The plasmon formula and direct ring coupled-cluster doubles

1. Definitions and statement

Formulas are written in Hartree atomic units. The reference state Φ is a single determinant of real spin orbitals φ(x), where x = (r, σ) and an integral over x includes the sum over spin. The labels i, j denote occupied orbitals and a, b unoccupied ones, with orbital energies ε. A particle–hole pair carries the compound index p = (ia) or q = (jb). The orbital basis is finite, so the number N of pairs is finite. Each pair has an energy Δ_p = ε_a − ε_i and a transition density f_p(x) = φ_i(x)φ_a(x). Two pairs interact through

K_pq = (ia|jb) = ∫∫ f_p(x) v(x, x′) f_q(x′) dx dx′,  v = 1/|r − r′|.

With Δ the diagonal matrix of the Δ_p, the direct random-phase approximation (RPA) is built from the real symmetric N × N matrices

A = Δ + K,  B = K.  (1)

We assume throughout the stability condition

A − B = Δ and A + B are positive definite.  (2)

The first part says that the reference has a gap. For the full Coulomb kernel the second part follows from the first, because A + B is Δ plus twice K, and zᵀKz is twice the electrostatic self-energy of the charge distribution Σ_p z_p f_p and cannot be negative. For a model kernel it is a separate condition. Under (2) the symmetric matrix

M = (A − B)^(1/2) (A + B) (A − B)^(1/2)  (3)

is positive definite. Call its eigenvalues Ω_n², with Ω_n > 0, and let Ω be the diagonal matrix of the Ω_n. The power 1/2 of a positive definite matrix means its positive definite root. The RPA eigenvalue problem for the positive frequencies is

AX + BY = XΩ,  BX + AY = −YΩ,  (4)

where the nth columns of the N × N matrices X and Y belong to Ω_n.

The result to be derived is that the RPA correlation energy is

E_c = ½ Σ_n (Ω_n − A_nn) = ½ Tr(BT),  (5)

where T = YX⁻¹ solves the Riccati equation

B + AT + TA + TBT = 0.  (6)

The first form in (5) is the plasmon formula. The A_nn enter it through their sum Tr A, so no assignment of modes to pairs is implied. The second form, together with (6), is direct ring coupled-cluster doubles theory. The first derivation starts from the density response function and arrives at T last. The second starts from an exponential wave function and arrives at the frequencies last.

2. First derivation: adiabatic connection and density response

The energy as an integral over response functions

Let Φ be the Kohn–Sham determinant. Scale the electron interaction to λv, with 0 ≤ λ ≤ 1, and adjust the external potential so that the ground-state density ρ is the same for every λ. The ground state is assumed to be nondegenerate and continuous along this path. The Hellmann–Feynman theorem then gives the correlation energy as the integral over λ of the expectation value of the unscaled interaction, minus its value at λ = 0.

With δρ the density operator minus its mean, that expectation value is the Hartree energy plus

½ ∫∫ v(x, x′) [⟨δρ(x)δρ(x′)⟩_λ − ρ(x)δ(x − x′)] dx dx′.

The Hartree energy and the term with the delta function depend on ρ alone and cancel in the difference. The zero-temperature fluctuation–dissipation theorem expresses what remains through the density response function χ_λ at imaginary frequency iu:

⟨δρ(x)δρ(x′)⟩_λ = −(1/π) ∫₀^∞ χ_λ(x, x′; iu) du.

Writing Tr(vχ) for the double integral of v times χ, we obtain

E_c = −(1/2π) ∫₀¹ dλ ∫₀^∞ du Tr[v(χ_λ − χ_0)].  (7)

First-order perturbation theory on the determinant gives the noninteracting response,

χ_0(x, x′; iu) = −Σ_p f_p(x) f_p(x′) 2Δ_p/(Δ_p² + u²).  (8)

The RPA consists in letting the electrons respond to the external perturbation plus the induced Hartree potential, with the exchange–correlation kernel set to zero:

χ_λ = χ_0 + λ χ_0 v χ_λ.  (9)

Solution in the space of pairs

Since χ_0 begins and ends with a transition density, (9) is solved by a function of the form χ_λ = −Σ_pq f_p(x) (Π_λ)_pq f_q(x′). Equation (8) says that Π_0 = 2Δ(Δ² + u²)⁻¹. The integrals over the inner coordinates in (9) produce the matrix K, so that

Π_λ = Π_0 − λ Π_0 K Π_λ,  or  Π_λ⁻¹ = Π_0⁻¹ + λK.

Define

M_λ = Δ² + λM′,  M′ = 2Δ^(1/2) K Δ^(1/2).  (10)

Then M_0 = Δ², and M_1 = Δ^(1/2)(A + B)Δ^(1/2) is the matrix M of (3). Because M_λ = (1 − λ)M_0 + λM_1 is a weighted mean of two positive definite matrices, it is positive definite on the whole path. Factoring Δ^(−1/2) out on both sides of Π_0⁻¹ + λK and inverting gives

Π_λ = 2Δ^(1/2) (M_λ + u²)⁻¹ Δ^(1/2).  (11)

Continued to real frequency ω by u² → −ω², the response at full coupling therefore has its poles at ω = ±Ω_n.

By the cyclic property of the trace,

Tr(vχ_λ) = −Tr(KΠ_λ) = −Tr[M′(M_λ + u²)⁻¹],

and (7) becomes

E_c = (1/2π) ∫₀¹ dλ ∫₀^∞ du Tr{M′[(M_λ + u²)⁻¹ − (Δ² + u²)⁻¹]}.  (12)

The two integrations

For any positive w, the integral of 1/(w² + u²) over u from 0 to ∞ is π/(2w). Applying this to each eigenvalue of M_λ and of Δ² gives

E_c = ¼ ∫₀¹ dλ Tr[M′(M_λ^(−1/2) − Δ⁻¹)].  (13)

The second term is independent of λ, with Tr(M′Δ⁻¹) = 2 Tr K. The first is a total derivative. For a symmetric matrix and a function F that is smooth on its spectrum, the derivative of Tr F(M_λ) is Tr[F′(M_λ) dM_λ/dλ], whether or not M_λ commutes with its derivative. With the square root for F,

d/dλ Tr M_λ^(1/2) = ½ Tr(M′ M_λ^(−1/2)).

The integral in (13) is thus fixed by its end points:

E_c = ½ (Tr M^(1/2) − Tr Δ − Tr K) = ½ (Σ_n Ω_n − Tr A).  (14)

This is the plasmon formula. Of the subtracted trace, Tr Δ comes from the lower limit of the λ integral and Tr K from the subtraction of χ_0 in (7).

The integrations in (12) may also be done in the other order. The first term of the integrand is the λ derivative of ln det(M_λ + u²), and by (11) the ratio det(M + u²)/det(Δ² + u²) equals det(1 + Π_0K). Hence

E_c = (1/2π) ∫₀^∞ du [ln det(1 + Π_0K) − Tr(Π_0K)].  (15)

The eigenvalues y of Π_0K are those of the symmetric matrix Π_0^(1/2) K Π_0^(1/2). They are real, and they exceed −1 because Π_0⁻¹ + K is positive definite. Each contributes ln(1 + y) − y to the integrand, which is negative unless y = 0. It follows that E_c < 0 whenever K is not the zero matrix.

From the poles to the amplitudes

Let Z be an orthogonal matrix of eigenvectors of M, so that MZ = ZΩ². Define X and Y by

X + Y = Δ^(1/2) Z Ω^(−1/2),  X − Y = Δ^(−1/2) Z Ω^(1/2).  (16)

With this choice (11) reads Π_1 = 2(X + Y) Ω(Ω² + u²)⁻¹ (X + Y)ᵀ. Comparison with (8) shows that the columns of X + Y give the transition densities of the interacting modes in terms of the f_p. Using A − B = Δ and A + B = Δ^(−1/2) M Δ^(−1/2), we find

(A − B)(X − Y) = (X + Y)Ω,  (A + B)(X + Y) = (X − Y)Ω.

Half the sum and half the difference of these two equations are the two equations (4).

Equation (16) also gives (X + Y)ᵀ(X − Y) = 1. The symmetric and antisymmetric parts of this relation are

XᵀX − YᵀY = 1,  XᵀY = YᵀX.  (17)

By the first, XᵀX = 1 + YᵀY is positive definite, so X is invertible and T = YX⁻¹ exists. By the second, T is symmetric. The first can then be written Xᵀ(1 − T²)X = 1, which shows that every eigenvalue of T lies strictly between −1 and 1.

Multiply both equations (4) from the right by X⁻¹:

A + BT = XΩX⁻¹,  B + AT = −YΩX⁻¹ = −T XΩX⁻¹.  (18)

Inserting the first into the second gives B + AT = −T(A + BT), which is (6). The trace of the first is Tr A + Tr(BT) = Σ_n Ω_n. Together with (14) this gives E_c = ½ Tr(BT) and completes the first derivation.

3. Second derivation: the exponential wave function

The direct ring rule

Let c† and c create and annihilate electrons in the spin orbitals, and let d_p† = c_a†c_i create the pair p. Coupled-cluster doubles theory writes the ground state as exp(S)Φ, with

S = ½ Σ_pq T_pq d_p† d_q†.

Here T is an unknown real symmetric matrix; nothing from the first derivation is assumed about it. With H measured from the energy of Φ, the correlation energy is the expectation value of exp(−S) H exp(S) in Φ. The amplitudes are fixed by requiring that this operator, acting on Φ, produce no double excitations.

Wick's theorem turns these conditions into sums over contractions. The direct ring approximation keeps the contractions in which the particle and the hole of a pair are both contracted with those of a single other pair. Pairs are supplied by S, by the double excitation on which one projects, and by the density operator at each end of the Coulomb interaction. Each such double contraction gives δ_pq. The commutator of two pair operators is

[d_p, d_q†] = δ_ij δ_ab − δ_ij c_b†c_a − δ_ab c_j c_i†.

Its first term is the double contraction. The other two arise from single contractions, which leave a particle and a hole to be joined to different pairs. The direct ring rule discards them, and so amounts to replacing d_p by a boson operator β_p with

[β_p, β_q†] = δ_pq,  [β_p, β_q] = 0,

and Φ by the boson vacuum |0⟩.

The one-body part of the normal-ordered Hamiltonian is taken to be diagonal, with the orbital energies ε. Creating the pair p then raises it by Δ_p, so it is represented by Σ_p Δ_p β_p†β_p. The particle–hole part of the density operator is Σ_p f_p(x)(β_p + β_p†). The interaction is therefore ½ Σ_pq K_pq (β_p + β_p†)(β_q + β_q†), taken in normal order so that its expectation value in the reference vanishes. Using the notation β†·Aβ = Σ_pq β_p† A_pq β_q, and likewise for the other products, the sum of the two parts is

H = β†·Aβ + ½ (β†·Bβ† + β·Bβ),  (19)

with the matrices A and B of (1). The cluster operator becomes S = ½ β†·Tβ†.

The amplitude equation

The operator S commutes with every β_p†, and [β_p, S] = Σ_q T_pq β_q† commutes with S. The commutator expansion of the similarity transformation therefore ends after one step:

exp(−S) β† exp(S) = β†,  exp(−S) β exp(S) = β + Tβ†.

Substitution in (19) gives

exp(−S) H exp(S) = β†·A(β + Tβ†) + ½ β†·Bβ† + ½ (β + Tβ†)·B(β + Tβ†).

One of these products is not in normal order, and reordering it produces a constant:

β·BTβ† = β†·TBβ + Tr(BT).

Since the creation operators commute with one another, β†·ATβ† = ½ β†·(AT + TA)β†. Collecting terms,

exp(−S) H exp(S) = ½ Tr(BT) + ½ β†·(B + AT + TA + TBT)β† + β†·(A + TB)β + ½ β·Bβ.  (20)

The last two terms annihilate |0⟩. The second creates two pairs, and its coefficient matrix is symmetric, so the absence of double excitations requires

B + AT + TA + TBT = 0.

This is (6). The first term of (20) is then the energy,

E_c = ½ Tr(BT).  (21)

No term of (20) creates more than two pairs. Once (6) holds, exp(S)|0⟩ therefore satisfies the full eigenvalue equation of the Hamiltonian (19), with eigenvalue (21).

Selecting and finding the solution

Equation (6) is quadratic and can have several solutions. We select among them by requiring that exp(S)|0⟩ be normalizable. An orthogonal transformation of the bosons diagonalizes T and factorizes the state into single-mode states exp(½ tβ†²)|0⟩, one for each eigenvalue t. The squared norm of such a state is

Σ_m [(2m)!/(m!)²] (t/2)^(2m) = (1 − t²)^(−1/2),

where m runs over the nonnegative integers. The series converges for |t| < 1 and diverges otherwise. The state is thus normalizable if and only if all eigenvalues of T lie strictly between −1 and 1. This is equivalent to the existence and positive definiteness of the symmetric matrix

W = (1 − T)(1 + T)⁻¹,  with inverse relation  T = (1 − W)(1 + W)⁻¹.  (22)

Multiplying out the products verifies the identity

(1 + T)(A + B)(1 + T) − (1 − T)(A − B)(1 − T) = 2(B + AT + TA + TBT).

After multiplication by (1 + T)⁻¹ on both sides, (6) therefore becomes

W(A − B)W = A + B.

A further multiplication by Δ^(1/2) on both sides, with A − B = Δ, turns this into

(Δ^(1/2) W Δ^(1/2))² = M.

The matrix in parentheses is positive definite if and only if W is, and a positive definite matrix has one and only one positive definite square root. Hence (6) has precisely one solution that gives a normalizable state, namely (22) with

W = Δ^(−1/2) M^(1/2) Δ^(−1/2).  (23)

This state is the ground state. To see it, introduce coordinates Q and momenta P through β = (Q + iP)/√2, which bring (19) to the form

H = ½ P·(A − B)P + ½ Q·(A + B)Q − ½ Tr A.

By (2) the kinetic and potential energies are both positive definite. The state ψ = exp(S)|0⟩ obeys (β − Tβ†)ψ = 0, which in coordinates reads ∇ψ = −WQψ. Thus ψ is proportional to exp(−½ Q·WQ). It has no nodes, and a nodeless normalizable eigenfunction of such a Schrödinger operator is its ground state.

From the amplitudes to the frequencies

Set G = A + BT. Using (6) to replace TA + TBT by −B − AT, we have

(1 + T)G = A + BT − B − AT = (A − B)(1 − T) = ΔW(1 + T).

By (23), ΔW = Δ^(1/2) M^(1/2) Δ^(−1/2). Therefore

G = L M^(1/2) L⁻¹,  L = (1 + T)⁻¹ Δ^(1/2).  (24)

So G is similar to M^(1/2): it is diagonalizable, and its eigenvalues are the Ω_n. They are excitation energies of (19), because on states with one boson the operator (20) acts as E_c plus the matrix A + TB, which is Gᵀ. Taking the trace of (24),

Tr A + Tr(BT) = Σ_n Ω_n,

and (21) becomes the plasmon formula.

Finally, let X be an invertible matrix of eigenvectors of G, so that GX = XΩ, and define Y = TX. Then AX + BY = GX = XΩ. Equation (6), in the form B + AT = −TG, gives BX + AY = −TGX = −YΩ. These are the equations (4), and T = YX⁻¹ holds for any normalization of the columns of X. This completes the second derivation.

4. Two coupled dipoles as a model of Na–Na

Represent each sodium atom by one electron bound to a fixed core in an isotropic harmonic well of frequency ω₀. The cores lie a distance R apart on the z axis. The model has no overlap between the atoms and no interaction of an electron with itself, and it couples the atoms by the dipole interaction (r₁·r₂ − 3z₁z₂)/R³, where r₁ and r₂ are the displacements of the electrons from their cores.

The pairs with a dipole moment are the three spin-conserving s → p transitions of each atom. Each has energy ω₀ and a transition dipole μ with μ² = 1/(2ω₀). The static polarizability of an atom is α₀ = 2μ²/ω₀ = 1/ω₀², and at imaginary frequency it is α(iu) = α₀ω₀²/(ω₀² + u²).

The six pairs separate into three blocks, one for each Cartesian direction. In each block, with 1 and 2 labelling the atoms,

Δ₁ = Δ₂ = ω₀,  K₁₁ = K₂₂ = 0,  K₁₂ = k = gμ²/R³ = ½ gξω₀,

where ξ = α₀/R³, and g = 1 for the two transverse directions and g = −2 for the axial one. The sum and the difference of the two pairs diagonalize K, with eigenvalues ±k. Condition (2) requires 2|k| < ω₀ in every block, that is, ξ < 1/2.

By the first route, M has the eigenvalues ω₀² ± 2ω₀k, so that

Ω_± = ω₀ √(1 ± gξ).

With Tr A = 6ω₀, the plasmon formula gives

E_c = ½ ω₀ [2√(1 + ξ) + 2√(1 − ξ) + √(1 + 2ξ) + √(1 − 2ξ) − 6].  (25)

The eigenvalues of Π_0K are ±gα(iu)/R³, so the equivalent form (15) is

E_c = (1/2π) ∫₀^∞ du Σ_g ln[1 − g²α(iu)²/R⁶],  (26)

where the sum runs over the three directions.

By the second route, (6) separates into the scalar equations

±k + 2(ω₀ ± k)t ± kt² = 0,

in which the upper or the lower signs are taken together. The two roots of each equation have product 1. The root with |t| < 1 is

t_± = (ω₀ − Ω_±)/(ω₀ + Ω_±),

and (21) becomes

E_c = ½ Σ_g k(t₊ − t₋).  (27)

Since ±2ω₀k = Ω_±² − ω₀², we have ω₀ ± k ± kt_± = Ω_±, so (27) agrees with (25) mode by mode. The rejected root 1/t_± would give −Ω_± in this relation. It would lower the energy by Ω_±, but it belongs to no normalizable state.

In the basis of the atoms the amplitudes are

T₁₂ = ½ (t₊ − t₋) = −gξ/4 + O(ξ³),  T₁₁ = T₂₂ = ½ (t₊ + t₋) = g²ξ²/8 + O(ξ⁴).

The leading term of T₁₂ is −k/(2ω₀), the first-order amplitude for exciting both atoms together. Expanding (25) gives

E_c = −(3/4) ω₀ξ² − (45/64) ω₀ξ⁴ + O(ξ⁶).  (28)

The first term is the dispersion energy −C₆/R⁶, with C₆ = (3/4)ω₀α₀², and it is what (27) yields with the first-order amplitude. The odd powers of ξ cancel in (25), and every even-order binomial coefficient of the square root beyond the constant is negative. The full ring sum is therefore more attractive than −C₆/R⁶ throughout 0 < ξ < 1/2.

For numbers we take an assumed excitation energy of 2 eV, so the values that follow belong to the model and not to real sodium. The polarizability volume is α₀ = 27.4 Å³, the dispersion coefficient is C₆ = 1130 eV Å⁶, and condition (2) holds for R greater than 3.80 Å.

At R = 5 Å the axial modes have the energies Ω₊ = 1.50 eV and Ω₋ = 2.40 eV, with amplitudes t₊ = 0.143 and t₋ = −0.0907. The transverse amplitudes are t₊ = −0.0496 and t₋ = 0.0619. The frequency integral (26) gives −75.84 meV, and the amplitude sum (27) gives −75.84 meV. The table compares (25) with its leading term.

R (Å) | ξ | E_c (meV) | −C₆/R⁶ (meV) | ratio
5 | 0.219 | −75.84 | −72.24 | 1.0499
6 | 0.127 | −24.57 | −24.19 | 1.0156
8 | 0.0536 | −4.317 | −4.306 | 1.0027
12 | 0.0159 | −0.3781 | −0.3780 | 1.0002

Each Cartesian displacement of a harmonic atom equals μ(β + β†), with β a true boson operator. The Hamiltonian of this model, measured from the zero-point energy 3ω₀ of the separated atoms, is therefore (19) itself, and (25) is its ground-state interaction energy without further approximation.

The full ring sum falls increasingly below −C₆/R⁶ as the atoms approach, and the ξ⁴ term recovers only part of the difference. The curves show (25), its leading term and the two terms of (28) against R for ω₀ = 2 eV, down to the stability limit at R = 3.80 Å. At that limit the axial frequency Ω₊ vanishes, and E_c is 1.93 times its leading term.

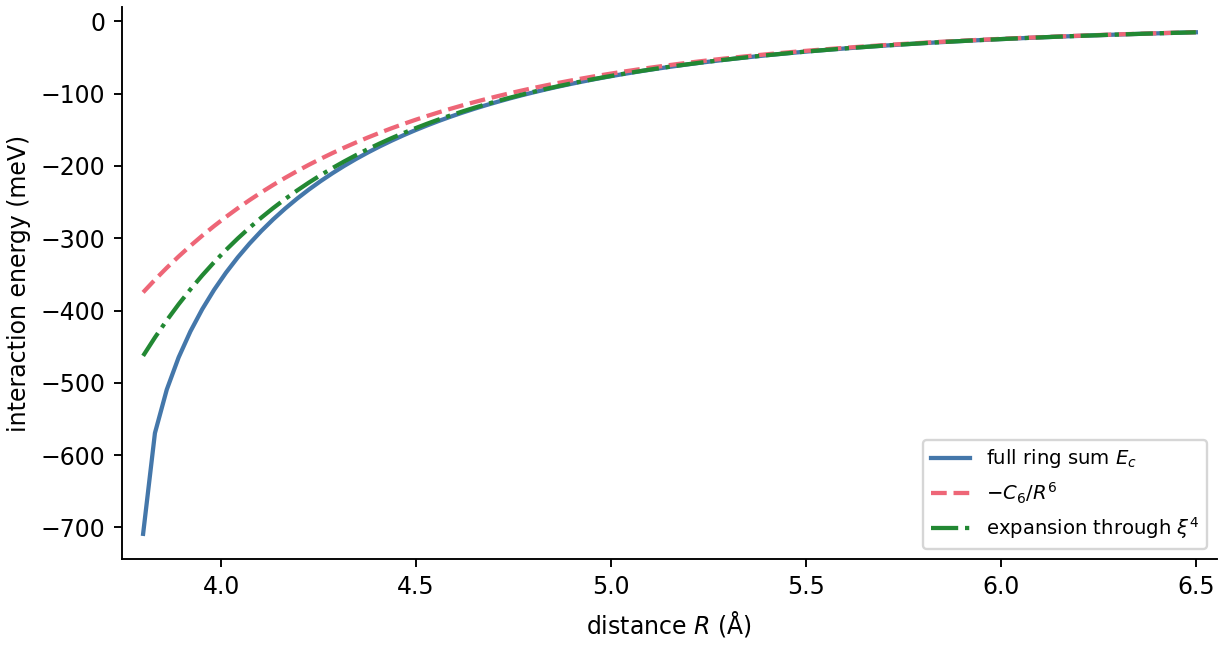

5. What each route assumes

Both routes assume real orbitals, a finite set of pairs, an interaction between pairs that contains the direct integrals (ia|jb) and no exchange integrals, and the stability condition (2). They give the same number when they are supplied with the same orbitals and orbital energies.

The first route assumes a Kohn–Sham reference joined to the interacting ground state by a continuous path of nondegenerate ground states of fixed density. This premise gives (7). Its approximation is the Dyson equation (9), with the exchange–correlation kernel set to zero at every λ and every frequency. Condition (2) keeps M_λ positive definite, so that the integrand of (12) has no pole on the path of integration. No form of the wave function is assumed: T is constructed afterwards from the modes, and the bound on its eigenvalues follows from the use of the positive frequencies in (16).

The second route assumes the exponential form of the state, a one-body operator that is diagonal with the energies ε, and the direct ring rule. For a Kohn–Sham reference the premise on the one-body operator means that the difference between the Fock and Kohn–Sham operators is dropped. The route needs no coupling-constant path, no constraint on the density and no frequency integral. It needs instead a rule for choosing among the solutions of (6), which is normalizability, and condition (2) guarantees that one solution meets it. From (19) onward the argument does not use the diagonal form of A − B. With Δ read as A − B, it holds for any boson Hamiltonian (19) whose real symmetric matrices satisfy (2).

The two approximations lead to the same energy and hence to the same error. A one-electron system has no correlation energy, yet with the Coulomb kernel its matrix K is not zero, and (15) gives E_c < 0. In the first route this arises because (9) lets the electron respond to the Hartree potential of its own induced density. In the second it arises because all pairs share the single occupied orbital i: the fermion products c_a†c_i c_b†c_i vanish by the Pauli principle, whereas the boson products that replace them do not. In the dipole model the premise K₁₁ = K₂₂ = 0 removes this self-correlation, and (25) accordingly tends to zero as R → ∞.